# Bond-energy bias from the invisible crack tip in infrared images

**Result.** A blade of thickness $h$ holds open a crack of true length $L$ between two equal bonded wafer strips. An infrared image shows the crack where the gap exceeds a threshold $g$. To leading order in $g/h$, the seen length $a$ is

$$a = L\,(1-s),\qquad s=\sqrt{\frac{2g}{3h}} .$$

If $a$ is put in place of $L$ in the simple blade formula, the apparent bond energy is

$$G_{\rm app} = \frac{G}{(1-s)^4} .$$

**Conventions and premises.**

- $G$ is the bond energy per unit of bonded area, counted for both new faces together. With a surface energy $\gamma$ per face, $G=2\gamma$.
- The coordinate $x$ starts at the true crack tip and points towards the blade, whose contact line lies at $x=L$. Both $L$ and $a$ are measured from this contact line.
- Each strip has thickness $t$ and Young's modulus $E$ along its length. It bends as a thin elastic beam with small slope and no shear deformation, and it is clamped at the tip.
- The blade acts on each strip by a force normal to the bond plane. It opens the strips symmetrically, each by $h/2$.
- The threshold satisfies $0<g<h$. The leading-order forms further take $g\ll h$.

## Problem 1. Shape of the gap

Show that the gap between the two strips is

$$\Delta(x)=\frac h2\left(3\xi^2-\xi^3\right),\qquad \xi=\frac xL .$$

**Solution.** The gap is twice the deflection $w$ of one strip, and $w$ follows from the bending moment.

Let $P$ be the blade force per unit width. At position $x$ the moment per unit width is $P(L-x)$. The bending stiffness per unit width is

$$D=\int_{-t/2}^{t/2}E z^2\,dz=\frac{Et^3}{12},$$

where $z$ is measured from the mid-plane of the strip. The beam equation and the clamped end give

$$D\,w''=P(L-x),\qquad w(0)=w'(0)=0 .$$

Two integrations yield

$$w(x)=\frac{P}{6D}\left(3Lx^2-x^3\right).$$

At the contact line $w(L)=PL^3/(3D)$. This must equal $h/2$, so $P=3Dh/(2L^3)$. Insertion gives

$$w(x)=\frac h4\left(3\xi^2-\xi^3\right),$$

and $\Delta=2w$ is the stated shape. The stiffness has cancelled: for a given $h$ and $L$, the shape depends on neither $E$ nor $t$.

## Problem 2. The simple blade formula

Show that a crack at rest, with its energy release rate equal to the bond energy, obeys

$$G=\frac{3Et^3h^2}{(2L)^4}.$$

**Solution.** The formula is the rate at which the two strips lose elastic energy when the crack advances under a stationary blade.

From Problem 1,

$$w''=\frac{3h}{2L^3}(L-x).$$

The elastic energy of both strips per unit width is therefore

$$U=2\cdot\frac D2\int_0^L (w'')^2dx
=D\,\frac{9h^2}{4L^6}\,\frac{L^3}{3}
=\frac{3Dh^2}{4L^3}
=\frac{Et^3h^2}{2\,(2L)^3}.$$

The parts of the strips beyond the contact line carry no moment and add no energy.

While the blade stands still, the deflection at the contact line is fixed and the blade force does no work. A crack advance $dL$ lengthens the open part by $dL$ and releases the energy $-dU$ per unit width. Hence

$$G=-\left(\frac{\partial U}{\partial L}\right)_h=\frac{3Et^3h^2}{(2L)^4}.$$

The release rate falls as $L$ grows. An advancing crack in a uniform bond thus reaches equilibrium at the length where the release rate has dropped to the bond energy.

## Problem 3. Length of the invisible tip

Let $\xi_g$ be the fraction of the true crack length over which the gap lies below $g$. Show that

$$\xi_g=1-2\cos\!\left[\frac{\pi+\arccos(1-g/h)}{3}\right]
= s+\frac{s^2}{6}+O(s^3),\qquad s=\sqrt{\frac{2g}{3h}} .$$

**Solution.** The end of the visible region is the point where $\Delta=g$. By Problem 1 it satisfies

$$3\xi_g^2-\xi_g^3=\frac{2g}{h}=3s^2 .$$

The left side has the derivative $3\xi_g(2-\xi_g)$, which is positive for $0<\xi_g\le1$. The left side rises from zero to two on this interval, so there is one root for each $g$ between zero and $h$.

*Closed form.* Put $\xi_g=1-2\cos\theta$. With the identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ the cubic becomes

$$2+2\cos3\theta=\frac{2g}{h},\qquad\text{or}\qquad \cos3\theta=-\left(1-\frac gh\right).$$

The choice $3\theta=\pi+\arccos(1-g/h)$ satisfies this equation. It gives $\theta=\pi/3$ and $\xi_g=0$ at $g=0$, and $\theta=\pi/2$ and $\xi_g=1$ at $g=h$. It is therefore the root in the required interval.

*Small threshold.* Write the cubic as

$$\xi_g=s\left(1-\frac{\xi_g}{3}\right)^{-1/2}.$$

For $s\to0$ the root tends to zero and the bracket tends to one, so $\xi_g= s$ to leading order. Putting this value into the bracket gives

$$\xi_g=s\left(1+\frac s6+O(s^2)\right).$$

The bracket $1-\xi_g/3$ is smaller than one for every positive root. Hence $\xi_g>s$, and the leading form understates the invisible length. The length itself is

$$L-a=L\,\xi_g\simeq L\sqrt{\frac{2g}{3h}} .$$

The square root comes from the clamped tip: the gap starts as $\tfrac32h\xi^2$, with zero slope.

## Problem 4. Bias of the bond energy

The seen length $a$ is inserted in the blade formula. Show that the ratio of apparent to true bond energy is

$$B=\frac{G_{\rm app}}{G}=\frac1{(1-\xi_g)^4}\simeq\frac{1}{(1-s)^4},$$

and find the first order at which the last two expressions differ. Give the correction in terms of the seen length.

**Solution.** The two expressions agree through first order in $s$ and differ by $2s^2/3$ at second order.

The formula of Problem 2 contains the length as its inverse fourth power. With the same $E$, $t$ and $h$,

$$\frac{G_{\rm app}}{G}=\left(\frac La\right)^4,\qquad a=L(1-\xi_g),$$

which gives the first form of $B$. Replacing $\xi_g$ by $s$ gives the second. Both begin with $1+4s$. The function $(1-y)^{-4}$ has slope 4 at $y=0$, and Problem 3 gives $\xi_g-s=s^2/6+O(s^3)$. Hence

$$\frac1{(1-\xi_g)^4}-\frac1{(1-s)^4}=4\,(\xi_g-s)+O(s^3)=\frac23\,s^2+O(s^3).$$

Since $\xi_g>s$, the second form lies below the first for every threshold in the stated range. Both exceed one, so the apparent bond energy is too high.

The image supplies $a$, not $L$. The corrected quantities are

$$L=\frac{a}{1-\xi_g},\qquad L-a=\frac{a\,\xi_g}{1-\xi_g},\qquad G=G_{\rm app}(1-\xi_g)^4 .$$

The fraction $\xi_g$ depends on $g/h$ alone. The bias factor is therefore the same for weak and strong bonds and for thin and thick strips, within the premises above.

The bias factor $B$ is plotted against $g/h$, on a logarithmic axis, for the full root and for the leading form; no other parameter enters. The two curves nearly coincide at small thresholds and separate as $g/h$ grows. At the right edge the full root gives 3.53 and the leading form 3.30.

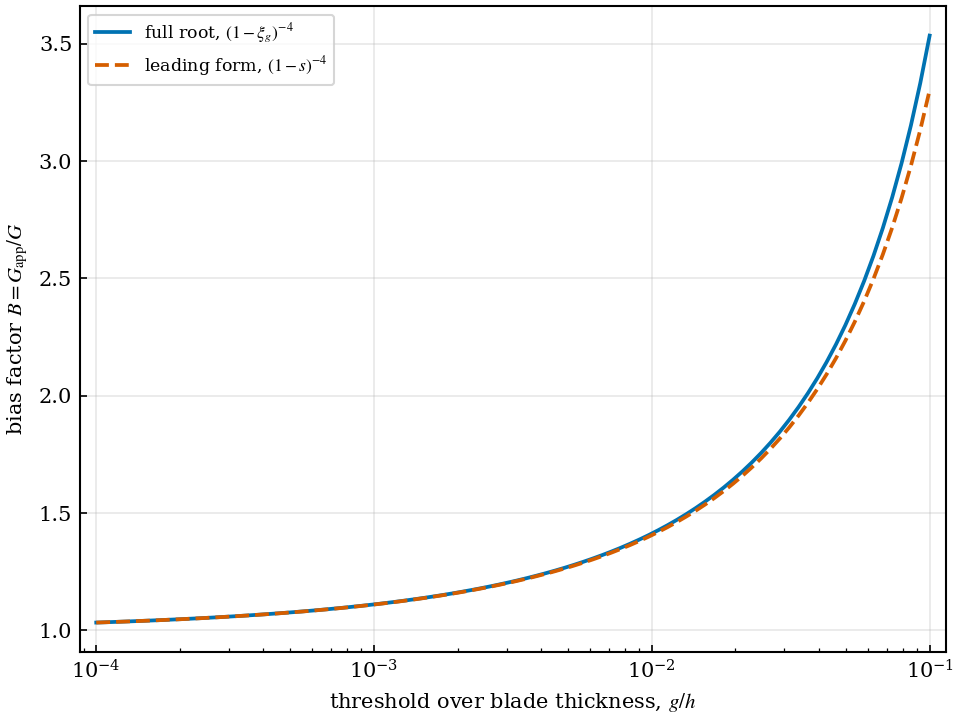

## Problem 5. Removing the threshold with two blades

Two blades of thicknesses $h_1$ and $h_2>h_1$ open the same bond, one after the other, and give the seen lengths $a_1$ and $a_2$. The strips, the bond energy and the threshold are the same in both cases. Show that, to leading order in the invisible length,

$$G=3Et^3\left(\frac{\sqrt{h_2}-\sqrt{h_1}}{2\,(a_2-a_1)}\right)^4 .$$

**Solution.** The threshold drops out because, to this order, both cracks lose the same absolute length.

Solving the blade formula for the true length gives

$$L=K\sqrt h,\qquad K=\frac12\left(\frac{3Et^3}{G}\right)^{1/4}.$$

The leading invisible length is then

$$L\,s=K\sqrt h\,\sqrt{\frac{2g}{3h}}=K\sqrt{\frac{2g}{3}},$$

which does not contain $h$. The seen length is a straight line in $\sqrt h$:

$$a=K\left(\sqrt h-\sqrt{\frac{2g}{3}}\right).$$

Subtracting the two readings leaves

$$K=\frac{a_2-a_1}{\sqrt{h_2}-\sqrt{h_1}},$$

and solving the definition of $K$ for $G$ gives the stated formula.

The next term of the invisible length follows from Problem 3:

$$L\,\frac{s^2}{6}=\frac{Kg}{9\sqrt h}.$$

It depends on $h$ and does not cancel in the difference. A thicker blade reduces it, and also reduces the relative loss $s$, which varies as $h^{-1/2}$.

## Problem 6. A silicon pair

Two silicon strips of thickness $t$ = 725 µm are bonded with their crystal axes aligned. The length, width and thickness of each strip lie along cube axes, and the side faces are free of stress. A blade of thickness $h$ = 100 µm opens the pair. The visibility threshold is $g$ = 250 nm, and the seen crack length is $a$ = 20 mm. Find the apparent and the corrected bond energy.

**Solution.** The apparent value is 0.581 J/m² and the corrected value is 0.491 J/m². The invisible tip raises the reading by 18.3 % of the corrected value.

*Modulus.* Bending stresses the strip along one cube axis and leaves the two transverse stresses at zero. With the longitudinal strain $e_1$ and the equal transverse strains $e_2$, Hooke's law for a cubic crystal reads

$$\sigma_1=C_{11}e_1+2C_{12}e_2,\qquad 0=C_{12}e_1+(C_{11}+C_{12})e_2 .$$

Eliminating $e_2$ gives

$$E=\frac{\sigma_1}{e_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated) yield $E$ = 130 GPa.

*Apparent energy.* The blade formula with $a$ in place of $L$ is

$$G_{\rm app}=\frac{3Et^3h^2}{(2a)^4},$$

and gives the apparent value stated above.

*Correction.* The leading fraction is $s$ = 0.04082. The closed form of Problem 3 gives $\xi_g$ = 0.04111. The relations of Problem 4 then yield the following values.

| Quantity | Leading form, $s$ | Full root, $\xi_g$ |
|---|---|---|
| True length $L$ (mm) | 20.85 | 20.86 |
| Invisible length $L-a$ (mm) | 0.851 | 0.857 |
| Bias factor $B$ | 1.181 | 1.183 |
| Corrected $G$ (J/m²) | 0.4915 | 0.4909 |

The full bias factor exceeds the leading one by 0.12 %. For this blade and threshold, the simple factor $(1-s)^{-4}$ therefore accounts for the bias to within that difference.

The bias factor follows from $h$ and $g$ alone, so it applies to any other crack length read with the same blade and threshold under the same premises.